\section*{A wrong loss budget for a $4\times4$ silicon mesh: eigenvalues in place of singular values}

\subsection*{Model and target}

A mesh of silicon waveguides, couplers and phase shifters maps a column $x$ of $N$ complex input amplitudes to a column $y=Ax$ of $N$ output amplitudes. We take linear propagation at a single frequency in orthogonal, power-normalised modes. The powers are then $P_{\rm in}=\|x\|^2=x^\dagger x$ and $P_{\rm out}=\|y\|^2$, where the dagger denotes the conjugate transpose. The mesh is \emph{passive} if $P_{\rm out}\le P_{\rm in}$ for every $x$.

The components of the model are assumed lossless and free of reflections, so attenuation means routing light into extra modes. A \emph{lossless embedding} of $A$ with $d$ extra modes is a unitary matrix of order $N+d$ whose upper left block is $A$. The extra inputs are dark, and the extra outputs are power dumps.

For a nonzero square target $M$ we seek the largest $|c|$ for which $A=cM$ is passive, and the smallest $d$ at that scale. The assumed target is
\begin{equation}
M=\begin{pmatrix}1&3/2&0&0\\0&-1&0&0\\0&0&0&-1\\0&0&1&0\end{pmatrix}.
\label{eq:target}
\end{equation}

\subsection*{The wrong attempt}

\textbf{The argument in this section is wrong, and so is its answer.}

The characteristic polynomial of $M$ is $\lambda^4-1$, so the eigenvalues $\lambda_1,\dots,\lambda_4$ are $1,-1,i,-i$. The corresponding unit eigenvectors are
\begin{equation}
\begin{aligned}
e_1&=(1,0,0,0)^T, & e_2&=\tfrac15(-3,4,0,0)^T,\\
e_3&=\tfrac1{\sqrt2}(0,0,1,-i)^T, & e_4&=\tfrac1{\sqrt2}(0,0,1,i)^T.
\end{aligned}
\end{equation}
They form a basis, so any input and its output can be written as
\begin{equation}
x=\sum_k a_ke_k,\qquad y=c\sum_k\lambda_ka_ke_k.
\label{eq:expand}
\end{equation}
Adding the powers of the four components gives
\begin{equation}
P_{\rm in}=\sum_k|a_k|^2,\qquad P_{\rm out}=|c|^2\sum_k|\lambda_k|^2|a_k|^2\qquad\text{(wrong)}.
\label{eq:fault}
\end{equation}
Passivity would then require $|c|\le1/\max_k|\lambda_k|$, with one dump for each component that has $|c\lambda_k|<1$. All four eigenvalues have modulus 1, so
\begin{equation}
|c|_{\max}=1,\qquad d=0\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
According to this answer, a four-mode mesh realises $M$ at full scale and loses no light.

\subsection*{The symptom}

Launch 1 mW into input 2 with the other inputs dark. The output amplitudes follow from the second column of \eqref{eq:target}, so at $c=1$
\begin{equation}
\frac{P_{\rm out}}{P_{\rm in}}=\left(\tfrac32\right)^2+(-1)^2=\tfrac{13}{4}.
\end{equation}
The supposedly passive mesh delivers 3.25 mW, in violation of energy conservation. A test with one eigenvector at a time misses this, because $\|Me_k\|=1$ for each $k$.

A second check exposes the rule itself. Reverse the sign of output 2 with a phase shifter and then exchange outputs 1 and 2. The upper left block of $M$ becomes
\begin{equation}
\begin{pmatrix}0&1\\1&3/2\end{pmatrix},
\end{equation}
with eigenvalues $2$ and $-1/2$. The eigenvalue rule now gives $|c|_{\max}=1/2$ instead of 1, although neither operation changes the total output power for any input.

\subsection*{The faulty line}

The expansion \eqref{eq:expand} is valid. The fault is in \eqref{eq:fault}, which drops the cross terms of
\begin{equation}
\|x\|^2=\sum_{j,k}a_j^*a_k\,e_j^\dagger e_k .
\end{equation}
These vanish for all inputs when the eigenvectors are orthonormal. By the spectral theorem, an orthonormal eigenbasis exists if and only if the matrix is \emph{normal}, meaning $M^\dagger M=MM^\dagger$. Our target is not normal: the upper left entries of these two products are $1$ and $13/4$.

Here $e_1^\dagger e_2=-3/5$, while the other pairs are orthogonal. The correct powers are therefore
\begin{equation}
\begin{aligned}
P_{\rm in}&=\sum_k|a_k|^2-\tfrac65\,\mathrm{Re}(a_1^*a_2),\\
P_{\rm out}&=|c|^2\Big[\sum_k|a_k|^2+\tfrac65\,\mathrm{Re}(a_1^*a_2)\Big].
\end{aligned}
\end{equation}
The interference term changes sign because $\lambda_1^*\lambda_2=-1$. For $x=e_1+e_2$ the components interfere destructively at the input and constructively at the output. The powers are $4/5$ and $16|c|^2/5$, a ratio of $4|c|^2$.

\subsection*{The mended derivation}

\paragraph{The scale.}
The singular-value decomposition supplies orthonormal bases for any square matrix:
\begin{equation}
M=U\Sigma V^\dagger,\qquad \Sigma=\mathrm{diag}(s_1,\dots,s_N).
\end{equation}
Here $U$ and $V$ are unitary, with columns $u_k$ and $v_k$ that satisfy $Mv_k=s_ku_k$. The singular values $s_k\ge0$ are the square roots of the eigenvalues of $M^\dagger M$, in descending order, so $s_1=s_{\max}$. For $x=\sum_kb_kv_k$ the output is $y=c\sum_ks_kb_ku_k$. Both sums have orthogonal terms, and \eqref{eq:fault} is replaced by
\begin{equation}
P_{\rm in}=\sum_k|b_k|^2,\qquad P_{\rm out}=|c|^2\sum_ks_k^2|b_k|^2\le|c|^2s_{\max}^2P_{\rm in}.
\label{eq:power}
\end{equation}
Equality holds for $x=v_1$. Hence $cM$ is passive if and only if
\begin{equation}
|c|\le\frac{1}{s_{\max}}.
\label{eq:bound}
\end{equation}
Applying \eqref{eq:power} to an eigenvector gives $|\lambda_k|\le s_{\max}$, so the eigenvalue rule either matches this limit or overstates it. For a normal matrix, $M^\dagger M$ has eigenvalues $|\lambda_k|^2$ and the two rules agree.

\paragraph{The extra modes.}
Absorb the phase of $c$ into $U$, so that $A=cM$ has singular values $t_k=|c|s_k\le1$. Write a lossless embedding in blocks, and let $I$ denote the identity. The upper left block of $T^\dagger T=I$ gives
\begin{equation}
T=\begin{pmatrix}A&B\\C&D\end{pmatrix},\qquad C^\dagger C=I-A^\dagger A=V\,\mathrm{diag}(1-t_k^2)\,V^\dagger .
\end{equation}
The block $C$ has $d$ rows, so the rank of $C^\dagger C$ is at most $d$. The rank of the right-hand side is the number of $t_k$ below 1. Thus $d$ is at least that number.

This lower bound can be reached. By the Reck decomposition, $V^\dagger$ and $U$ can each be built from two-mode couplers and phase shifters. Between these two meshes, couple each channel with $t_k<1$ to its own extra mode through a Mach--Zehnder interferometer. With balanced couplers $H$ and arm phases $\pm\theta_k/2$, its matrix is
\begin{equation}
\begin{gathered}
H\begin{pmatrix}e^{i\theta_k/2}&0\\0&e^{-i\theta_k/2}\end{pmatrix}H
=\begin{pmatrix}\cos(\theta_k/2)&i\sin(\theta_k/2)\\ i\sin(\theta_k/2)&\cos(\theta_k/2)\end{pmatrix},\\
H=\frac1{\sqrt2}\begin{pmatrix}1&1\\1&-1\end{pmatrix}.
\end{gathered}
\end{equation}
Choose $\theta_k=2\arccos t_k$. All three stages are unitary, and the signal block of their product is $U\,\mathrm{diag}(t_k)\,V^\dagger=A$. At the largest scale, therefore,
\begin{equation}
d_{\min}=\text{number of }s_k\text{ below }s_{\max},\qquad |c|=1/s_{\max}.
\label{eq:count}
\end{equation}
At any smaller scale every $t_k$ is below 1, and $d_{\min}=N$.

\subsection*{The size of the error}

For the target \eqref{eq:target}, the upper block of $M^\dagger M$ has trace $17/4$ and determinant 1, hence eigenvalues $4$ and $1/4$. The lower block is the identity. The singular values are thus $2,1,1,1/2$, and \eqref{eq:bound} and \eqref{eq:count} give
\begin{equation}
|c|_{\max}=\tfrac12,\qquad d_{\min}=3.
\end{equation}
The embedding needs seven modes where \eqref{eq:wrong} promised four. The wrong scale is too large by a factor of 2 in amplitude, so it overstates every output power by a factor of 4, or 6.02 dB.

A peak at the singular vector $v_1$, where $\tan\varphi=2$, dominates the ratio $P_{\rm out}/P_{\rm in}$, plotted for the real inputs $x=(\cos\varphi,\sin\varphi,0,0)^T$ at both scales. At $c=1$ the ratio equals 1 at the eigenvectors $e_1$ and $e_2$, but exceeds this passive limit everywhere between them and reaches 4. At $c=1/2$ it touches the limit at $v_1$ and stays below it at every other angle.

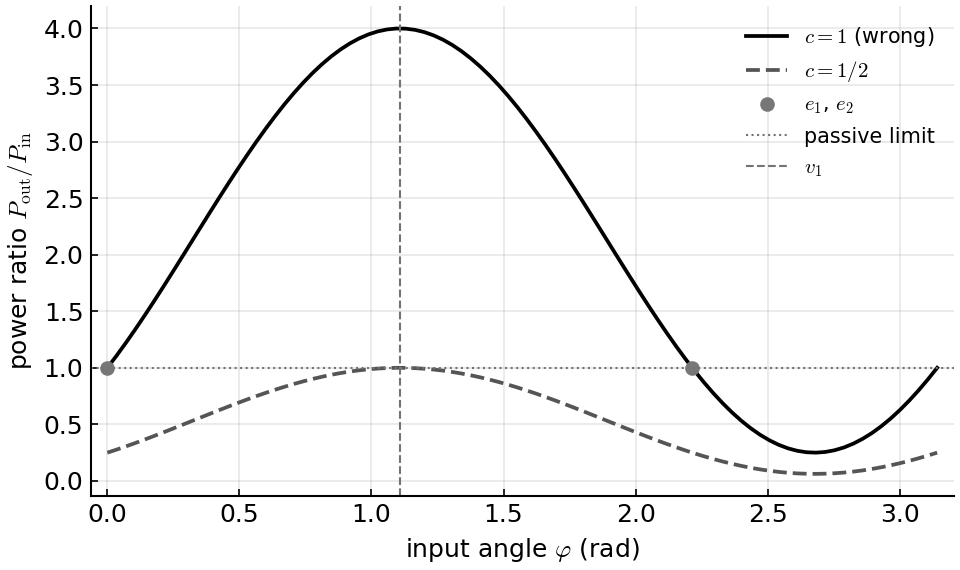

At $c=1/2$ the channels of the model have the following settings, with loss defined as $-10\log_{10}t_k^2$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$k$ & $s_k$ & $t_k$ & loss (dB) & $\theta_k$ (rad)\\
\hline
1 & 2 & 1 & 0 & no dump needed\\
2 & 1 & 1/2 & 6.02 & 2.09\\
3 & 1 & 1/2 & 6.02 & 2.09\\
4 & 1/2 & 1/4 & 12.04 & 2.64\\
\hline
\end{tabular}
\end{center}

These losses are unavoidable, since \eqref{eq:bound} implies $t_k\le s_k/s_{\max}$ in any passive realisation. For mutually incoherent inputs of equal power, the mean transmission is
\begin{equation}
\eta=\frac{\mathrm{tr}(A^\dagger A)}{N}=\frac1N\sum_kt_k^2 ,
\end{equation}
which here equals 0.391, a loss of 4.08 dB where the wrong attempt predicted none. The 1 mW launched into input 2 now divides into 0.8125 mW at the signal outputs and 0.1875 mW in the dumps, so the energy balance is restored.

Insisting on $c=1$ instead forces an error in the matrix. For any passive $A$, the triangle inequality gives $\|(M-A)v_1\|\ge s_{\max}-1$. The Frobenius norm $\|\cdot\|_F$, the root of the summed squared moduli of the entries, is at least as large as the length of the image of any unit vector. Therefore
\begin{equation}
\frac{\|M-A\|_F}{\|M\|_F}\ge\frac{s_{\max}-1}{\sqrt{\sum_ks_k^2}} .
\end{equation}
For this target, clipping the first channel to unit transmission, $A=U\,\mathrm{diag}(1,1,1,1/2)\,V^\dagger$, attains the bound. The closest passive matrix to the unscaled target is thus in error by 40\%.